# Inertial speed of an undamped bonding front

A flat elastic plate closes onto a rigid, flat substrate in vacuum. The front is straight and moves toward $+x$ at constant speed $V$. The coordinate $\xi=x-Vt$ travels with it: the plate is bonded and at rest for $\xi<0$, and open for $\xi>0$. The other conventions are:

- $h$ is the gap and $H$ its mean value in the open region.
- $m$ is the plate's mass per area and $D$ its bending stiffness per unit width.
- $W$ is the energy released per newly bonded area. All of it enters the plate.
- Slopes are small and the plate is thin compared with the wavelength. Weight, gas, internal damping and stretching are left out.
- Adhesion acts at $\xi=0$ alone, even where the open plate grazes the substrate.

In the open region the plate obeys

$$m\,\frac{\partial^2 h}{\partial t^2}+D\,\frac{\partial^4 h}{\partial x^4}=0 .$$

For a steady profile $h(\xi)$ this becomes $Dh''''+mV^2h''=0$, where primes are derivatives with respect to $\xi$. With $k=V\sqrt{m/D}$ the general solution is

$$h=c_0+c_1\xi+c_2\cos k\xi+c_3\sin k\xi .$$

**Stop and predict.** Which constants survive if the mean gap is $H$ and the plate leaves the substrate with $h(0)=h'(0)=0$?

A finite mean gap requires $c_1=0$ and $c_0=H$. The slope condition $c_1+kc_3=0$ then gives $c_3=0$, and $h(0)=0$ gives $c_2=-H$. Hence

$$h=H(1-\cos k\xi),\qquad \xi>0 .$$

The speed is still unknown, because $k$ contains $V$. An energy balance has to fix it.

## The plate used for the numbers

The model plate is sapphire, 650 µm thick, with $W=$ 0.2 J/m² and $H=$ 20 µm. Its $c$ axis is assumed to be normal to the plate, and the elastic constant $C_{14}$ is assumed to be zero. The numerical speeds therefore belong to this model.

The density follows from the hexagonal corundum cell, which holds six Al₂O₃ units:

$$\rho=\frac{6\,(2m_{\rm Al}+3m_{\rm O})}{(\sqrt3/2)\,a^2c},\qquad m=\rho d .$$

For bending along $x$, the strain along the front is zero and so is the stress normal to the plate. The latter condition gives a normal strain of $-C_{13}/C_{33}$ times the strain along $x$. Integrating the resulting bending moment through the thickness $d$ gives

$$D=\left(C_{11}-\frac{C_{13}^2}{C_{33}}\right)\frac{d^3}{12}.$$

| Quantity | Value | Origin |
|---|---|---|
| $a$, $c$ | 4.7589 Å, 12.991 Å | compiled values, Lallet 2009 |
| $C_{11}$ | 497.4 GPa | compiled value, Liu 2023 |
| $C_{13}$, $C_{33}$ | 116 GPa, 500.9 GPa | compiled values, Oses 2018 |
| $m_{\rm Al}$, $m_{\rm O}$ | 26.982 amu, 15.999 amu | given atomic masses |
| $m$ | 2.59 kg/m² | formula above |
| $D$ | 10.8 N m | formula above |

## A wrong attempt

> **This attempt is wrong. One of its five lines contains the error.**
>
> **Line 1.** The energy per area of the open plate is kinetic plus bending energy. Since $\partial h/\partial t=-Vh'$ and $mV^2=Dk^2$,
> $$e=\tfrac12mV^2h'^2+\tfrac12Dh''^2=\tfrac12DH^2k^4(\sin^2k\xi+\cos^2k\xi)=\tfrac12DH^2k^4 .$$
>
> **Line 2.** Flexural waves obey $\omega=k^2\sqrt{D/m}$. Their phase speed is $\omega/k=V$, and their group speed is $d\omega/dk=2V$.
>
> **Line 3.** The moving front sheds the wave as a wake. The wave lies behind the front and carries its energy backward at $2V$. The front advances at $V$, so the wave train lengthens at $2V+V=3V$.
>
> **Line 4.** The released power per unit width fills the lengthening train:
> $$WV=3V\,e=\tfrac32VDH^2k^4 .$$
>
> **Line 5.** With $k^4=m^2V^4/D^2$ this gives
> $$V_{\rm wrong}=\frac{(2WD/3)^{1/4}}{(mH)^{1/2}} .$$
> For the model plate the result is 152 m/s.

**Stop and predict.** The units are right. Which quantity at the contact line could test the answer without any statement about where the wave goes?

## The symptom

The test quantity is the curvature of the plate at the front. To use it, first find the power $P$ per unit width that the plate carries toward $+x$ through a fixed section. Differentiate the energy per area with respect to time and use the equation of motion:

$$\frac{\partial e}{\partial t}
=-D\frac{\partial h}{\partial t}\frac{\partial^4h}{\partial x^4}
+D\frac{\partial^2h}{\partial x^2}\frac{\partial^3h}{\partial x^2\partial t}
=-\frac{\partial P}{\partial x},$$

$$P=D\left(\frac{\partial h}{\partial t}\frac{\partial^3h}{\partial x^3}
-\frac{\partial^2h}{\partial x\,\partial t}\frac{\partial^2h}{\partial x^2}\right).$$

A section that moves with the front sweeps up energy at the rate $Ve$. The power passing forward through it is therefore $P-Ve$.

Now enclose the front in a strip whose width shrinks to zero. The bonded side is at rest and carries no power. The released power $WV$ must leave through the open side, at $\xi=0^+$. There $h'=0$, so $P=DVh''(0)^2$ and $e=\tfrac12Dh''(0)^2$. The balance reads

$$WV=P-Ve=\tfrac12DVh''(0)^2
\quad\Longrightarrow\quad
\tfrac12Dh''(0)^2=W .$$

**Stop and predict.** What does the wrong speed give for the left-hand side of this last condition?

The profile has $h''(0)=Hk^2$. Line 4 makes $\tfrac12DH^2k^4$ equal to $W/3$. In the model plate the bending energy at the contact line comes out as 0.0667 J/m², while adhesion supplies 0.2 J/m². Two thirds of the released energy is missing. This is the symptom.

## The faulty line

Line 3 is at fault, for two reasons that follow from the premises.

First, there is no moving plate behind the front. For $\xi<0$ the gap is closed and the plate is at rest, so that region cannot hold the wave.

Second, the direction is reversed. The profile contains $\cos k(x-Vt)$, whose crests move toward $+x$. For $\omega=k^2\sqrt{D/m}$ the group velocity is twice the phase velocity and has the same sign. The energy thus moves at $+2V$, in the direction of the front and faster than the front.

**Stop and predict.** If the energy moves forward at $2V$ and the front follows at $V$, at what rate does the train lengthen?

The rate is the difference of the two velocities, $2V-V=V$. The number 3 in line 4 has to become 1.

## The mended derivation

Lines 1 and 2 stand. The wave now lies ahead of the front, where the profile was derived.

**Step 1: power in the wave.** Put $h=H(1-\cos k\xi)$ into the expression for $P$:

$$P=DV(h''^2-h'h''')=DVH^2k^4(\cos^2k\xi+\sin^2k\xi)=DVH^2k^4=2Ve .$$

The ratio $P/e=2V$ agrees with the group velocity in line 2.

**Step 2: balance in the moving frame.** Take the piece of plate between the front and a section at fixed $\xi>0$. The motion is steady, so the energy in this piece is constant. Energy enters at the front at the rate $WV$ and leaves through the forward section at the rate

$$P-Ve=(2V-V)e=Ve .$$

This is positive, so the wave carries energy away from the front. Equating input and output gives $W=e$: each unit area of open plate inside the wave train carries the energy that one unit area of bonding releases.

**Stop and predict.** Before reading on, use $e=\tfrac12DH^2k^4$ to find $k$, and then $V$.

**Step 3: speed.** From $W=\tfrac12DH^2k^4$,

$$k^4=\frac{2W}{DH^2},\qquad
V^2=\frac{D}{m}k^2=\frac{\sqrt{2WD}}{mH}.$$

The front speed is

$$\boxed{V=\frac{(2WD)^{1/4}}{(mH)^{1/2}}}$$

**Step 4: return to the symptom.** The mended solution gives $\tfrac12Dh''(0)^2=\tfrac12DH^2k^4=W$. The condition at the contact line is met, and all the adhesion energy is radiated ahead as a flexural wave.

## Size of the error

| Quantity for the model plate | Value |
|---|---|
| Correct speed $V$ | 200 m/s |
| Wrong speed $V_{\rm wrong}$ | 152 m/s |
| Difference $V-V_{\rm wrong}$ | 48.1 m/s |
| Difference relative to $V$ | 24.0 % |
| Wavelength $2\pi/k$ | 64.0 mm |

The ratio $V_{\rm wrong}/V=3^{-1/4}$ contains no property of the plate, so the relative error is the same for every choice of $W$, $D$, $m$ and $H$ within the premises.

Two premises can be checked with the result. The largest slope is $kH=$ 0.00196, and the ratio of thickness to reduced wavelength is $kd=$ 0.0638. Both are small compared with 1.

**Stop and predict.** Suppose the correct speed is known and the wrong formula is used to find $W$. Is the error in $W$ as small as the error in $V$?

It is larger, because $W$ depends on the fourth power of the speed. The correct formula gives $W=m^2H^2V^4/(2D)$, and the wrong one gives three times as much. For the model plate it would return 0.600 J/m² in place of 0.2 J/m².

The front speed $V$ is varied in the plot, which shows the $W$ that each formula infers from it for the model plate, with $d=$ 650 µm and $H=$ 20 µm held fixed. Along the horizontal line at the true $W$, the two curves are crossed at 152 m/s and 200 m/s. Along the vertical line at the correct speed, the wrong curve lies three times as high as the correct one.

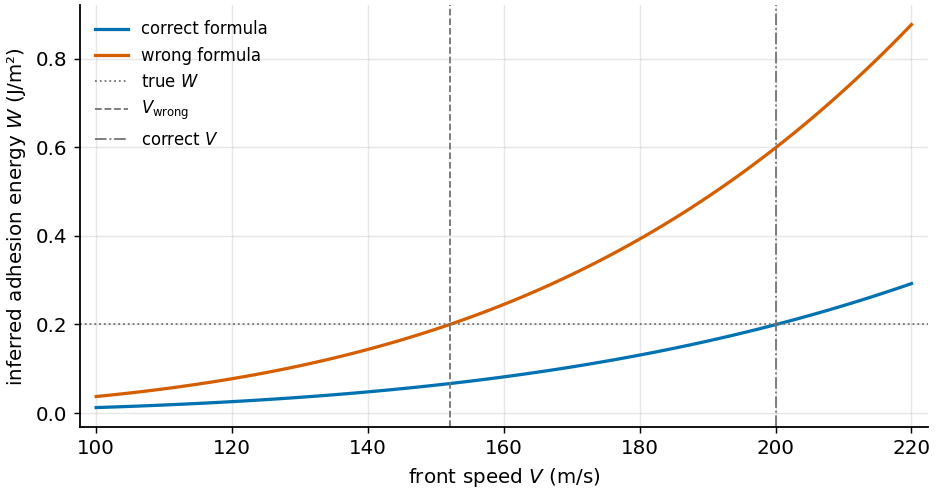

## One more prediction

Halve the plate thickness and keep the material, $W$ and $H$. Does the front speed up because the plate is lighter, or slow down because it is softer?

Since $D\propto d^3$ and $m\propto d$, the speed scales as $d^{3/4}/d^{1/2}=d^{1/4}$. The loss of stiffness wins, and the front slows to $2^{-1/4}$ of its former speed. For the model plate the new speed is 168 m/s.